# Appendix: Decay length of radicals in a recombining side tube

## A.1 Tube, conventions and readings

A side tube of inner radius $R$ and length $\ell$ opens at $x=0$ into a vessel that holds N atoms in N$_2$, and it is closed at $x=\ell$. Its inner surface is lined with alumina. The premises are:

- The gas is in a steady state at uniform temperature $T$, and the N atoms are so dilute that the mixture as a whole is at rest. They move by diffusion with a constant coefficient $D$.
- N atoms are lost at the wall alone. An atom that strikes the wall recombines with probability $g$, which depends neither on position nor on density.
- The density $n$ is uniform over the cross-section at $x=0$, where it equals $n_0$.
- The parameter $\beta=kR/D$ is much less than 1, where $k$ is the wall speed defined next.

The wall speed $k$ is the net flux of atoms into the wall divided by the density at the wall, $\Gamma=k\,n$. Let $\Gamma_+$ and $\Gamma_-$ be the one-way fluxes towards and away from the wall. The velocity distribution at the wall is taken as a Maxwell distribution plus a small part that is odd in the velocity component normal to the wall. The odd part drops out of the sum of the one-way fluxes, so that

$$\Gamma_++\Gamma_-=\frac{n v}{2},\qquad \Gamma_+-\Gamma_-=\Gamma,\qquad v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},$$

with $m$ the mass of an N atom. Hence $\Gamma_+=nv/4+\Gamma/2$. Setting $\Gamma=g\,\Gamma_+$ gives

$$k=\frac{v}{4}\,\frac{g}{1-g/2},\qquad g=\frac{4k}{v+2k}. \tag{A1}$$

The numerical case has $T=$ 300 K, a pressure of 130 Pa, $R=$ 10 mm and $\ell=$ 400 mm. The diffusion coefficient of N in N$_2$ at this pressure and temperature is an assumed parameter, $D=$ 200 cm$^2$/s. With $m=$ 14.007 amu the mean speed is $v=$ 673 m/s. The mean free path defined by $D=v\lambda/3$ is $\lambda=$ 0.0891 mm, less than one fiftieth of $R$.

The profile consists of three made-up readings of a signal $s$ proportional to the N density:

| Position $x$ (mm) | Signal $s$ (relative) |
|---|---|
| 20 | 1.00 |
| 60 | 0.36 |
| 100 | 0.125 |

For an exponential profile, $\ln s$ is a straight line of slope $-1/L$. The positions are equally spaced, so the middle one coincides with their mean and has no weight in the least-squares slope. The fit therefore gives

$$L=\frac{x_3-x_1}{\ln(s_1/s_3)},$$

which is 38.5 mm. The first and second intervals taken separately give 39.2 mm and 37.8 mm.

## A.2 An attempt that is wrong

**This section contains an error, and its result for $g$ is wrong.** Quantities that carry the error have the subscript w.

In a thin slice of the tube, the diffusive supply per unit volume balances the wall loss per unit volume. The wall loss is the flux $k_{\mathrm w}n$ times the surface-to-volume ratio of the slice. The tube has the single transverse dimension $R$, so this ratio is taken as $1/R$:

$$D\,\frac{d^2n}{dx^2}=\frac{1}{R}\,k_{\mathrm w}\,n\qquad\text{(wrong)}. \tag{A2}$$

The solution that decays into a long tube is $n=n_0e^{-x/L}$ with

$$L=\sqrt{\frac{DR}{k_{\mathrm w}}},\qquad k_{\mathrm w}=\frac{DR}{L^2}\qquad\text{(wrong)}. \tag{A3}$$

The fitted length then yields $k_{\mathrm w}=$ 0.135 m/s, and (A1) turns this into $g_{\mathrm w}=$ 8.02 × 10⁻⁴.

## A.3 The symptom

In the steady state, the net inflow of N atoms through the mouth must equal the recombination on the wall. This balance can be drawn up for the whole tube without a surface-to-volume ratio. The net number of atoms entering per unit time is

$$\dot N_{\mathrm{in}}=-\pi R^2D\left.\frac{dn}{dx}\right|_{x=0}=\frac{\pi R^2Dn_0}{L}.$$

The atoms recombining per unit time on a wall of circumference $2\pi R$ are

$$\dot N_{\mathrm{wall}}=\int_0^\infty 2\pi R\,k_{\mathrm w}\,n_0e^{-x/L}\,dx=2\pi R\,k_{\mathrm w}n_0L.$$

Inserting $k_{\mathrm w}$ from (A3) gives

$$\dot N_{\mathrm{wall}}=\frac{2\pi R^2Dn_0}{L}=2\dot N_{\mathrm{in}}.$$

The wall would consume twice as many atoms as the mouth supplies. For the readings above, $\dot N_{\mathrm{in}}/n_0$ is 163 cm$^3$/s, whereas $\dot N_{\mathrm{wall}}/n_0$ is 327 cm$^3$/s. The premises contain no source inside the tube that could cover the difference, so the attempt contradicts them.

## A.4 The faulty line

The fault lies in (A2). A slice of thickness $dx$ has the wall area $2\pi R\,dx$ and the volume $\pi R^2dx$. Its surface-to-volume ratio is

$$\frac{2\pi R\,dx}{\pi R^2\,dx}=\frac{2}{R}.$$

The ratio $1/R$ belongs to another geometry. A gap of width $2R$ between two parallel plates, each of area $A$ and with edges left out of account, has a surface of twice $A$ and the volume $2RA$. A length scale of the cross-section thus does not fix the ratio by itself; the shape supplies the numerical factor.

## A.5 The mended derivation

**Balance over the cross-section.** Let $\bar n(x)$ be the density averaged over the cross-section and $n_s(x)$ the density at the wall. The net diffusive supply to a slice is $\pi R^2D\,\bar n''\,dx$, and the wall removes $2\pi R\,k\,n_s\,dx$. Dividing by the volume of the slice gives

$$D\,\frac{d^2\bar n}{dx^2}=\frac{2k}{R}\,n_s. \tag{A4}$$

**Wall density and mean density.** To lowest order in $\beta$ the density is uniform over the cross-section. By (A4), axial diffusion then supplies $2kn_s/R$ per unit volume at every radius $r$. Radial diffusion carries this supply to the wall:

$$\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)=-\frac{2k}{R}\,n_s.$$

Two integrations, with $n$ finite on the axis and equal to $n_s$ at $r=R$, lead to

$$n=n_s\left[1+\frac{\beta}{2}\left(1-\frac{r^2}{R^2}\right)\right],\qquad \bar n=n_s\left(1+\frac{\beta}{4}\right). \tag{A5}$$

The slope of this profile at $r=R$ is $-kn_s/D$, as the wall flux $kn_s$ requires. For $\beta\ll1$ the wall density may be replaced by the mean density.

**Solution in the long tube.** With $n_s=\bar n$, (A4) becomes $\bar n''=\bar n/L^2$, where

$$\boxed{L=\sqrt{\frac{DR}{2k}}} \tag{A6}$$

The general solution is $\bar n=A\,e^{-x/L}+B\,e^{x/L}$. If the closed end has the same wall speed as the side wall, then $-D\bar n'=k\bar n$ at $x=\ell$, and

$$\frac{B\,e^{x/L}}{A\,e^{-x/L}}=\frac{D/L-k}{D/L+k}\;e^{-2(\ell-x)/L}.$$

The fraction in front lies between $-1$ and 1. The rising part is therefore smaller than the falling part by at least the factor $e^{-2(\ell-x)/L}$, which is 1.69 × 10⁻⁷ at the innermost reading. For $\ell-x\gg L$ the profile is

$$\bar n(x)=n_0\,e^{-x/L}.$$

**Recombination probability.** Solving (A6) for $k$ and inserting it into (A1) gives

$$k=\frac{DR}{2L^2},\qquad g=\frac{4k}{v+2k}=\frac{2DR}{vL^2+DR}. \tag{A7}$$

**Atom balance.** With this $k$, the wall consumes $2\pi R\,k\,n_0L=\pi R^2Dn_0/L$ atoms per unit time. This equals the supply through the mouth, and the symptom is gone.

**Check of the small parameter.** The readings give $\beta=$ 0.0338. Without the restriction to small $\beta$, the slowest-decaying solution of the diffusion equation is

$$n\propto J_0(\mu r/R)\,e^{-\mu x/R},\qquad \mu J_1(\mu)=\beta J_0(\mu),$$

where $J_0$ and $J_1$ are Bessel functions and $\mu$ is the smallest positive root. For the $k$ of (A7) this solution has the decay length $R/\mu=$ 38.6 mm, compared with 38.5 mm from (A6). The first correction follows from (A4) and (A5): the factor $1+\beta/4$ multiplies $L^2$.

## A.6 Size of the error in the N/N$_2$ tube

At a given measured $L$, the slip doubles the wall speed, $k_{\mathrm w}=2k$. Insertion into (A1) gives

$$\frac{g_{\mathrm w}}{g}=\frac{2}{1+g/2}. \tag{A8}$$

The ratio stays below two because (A1) is not linear in $g$, and it tends to two for small $g$. The readings lead to:

| Quantity | Mended | With the slip |
|---|---|---|
| Surface-to-volume ratio | $2/R$ | $1/R$ |
| Wall speed (m/s) | 0.0676 | 0.135 |
| Recombination probability | 4.01 × 10⁻⁴ | 8.02 × 10⁻⁴ |
| Wall loss divided by supply | 1 | 2 |

The overestimate of $g$ is 100 percent. The scatter of the readings does not hide it: the two intervals of the profile, evaluated separately with (A7), give $g=$ 3.87 × 10⁻⁴ and $g=$ 4.15 × 10⁻⁴, and $g_{\mathrm w}$ lies above both. Since $D$ is assumed and the readings are made up, these values describe the model tube and are not data for alumina.

The slip also acts in the opposite direction, when $k$ is known and the profile is sought. The wrong balance then predicts the decay length $\sqrt{DR/k}=L\sqrt{2}$, and the predicted density is too high by the factor

$$\exp\left[\frac{x}{L}\left(1-\frac{1}{\sqrt2}\right)\right],$$

which grows with depth. At $x=$ 100 mm, the mended value of $k$ gives $n/n_0=$ 0.0743 with (A6) and 0.159 with the wrong decay length, a factor of 2.14.

Predicting the profile from a known $k$ gives the two densities plotted here on a logarithmic scale, one with the decay length of (A6) and one with the wrong decay length, for $k=$ 0.0676 m/s, $D=$ 200 cm$^2$/s and $R=$ 10 mm. Both are straight lines that start from the same value at the mouth, and the wrong one falls less steeply, so that the gap between them widens steadily with depth.

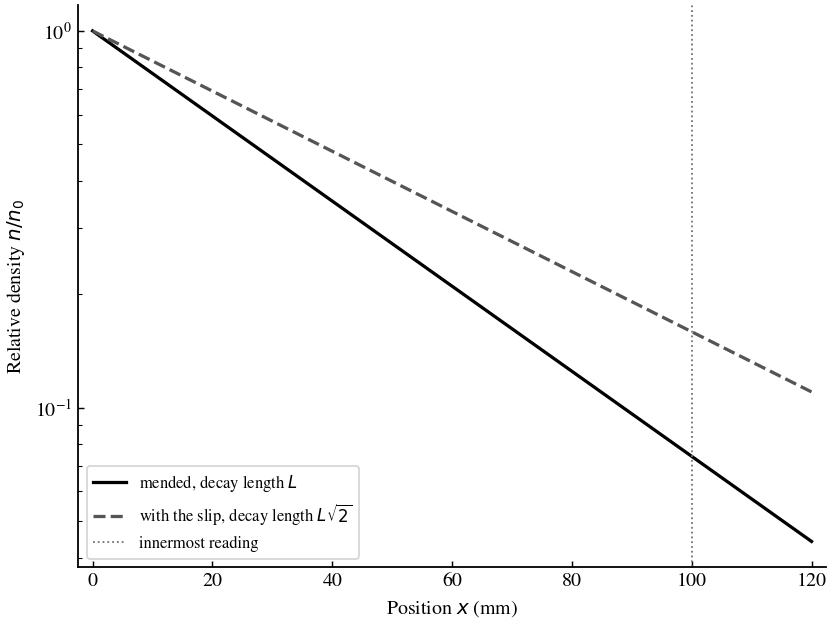

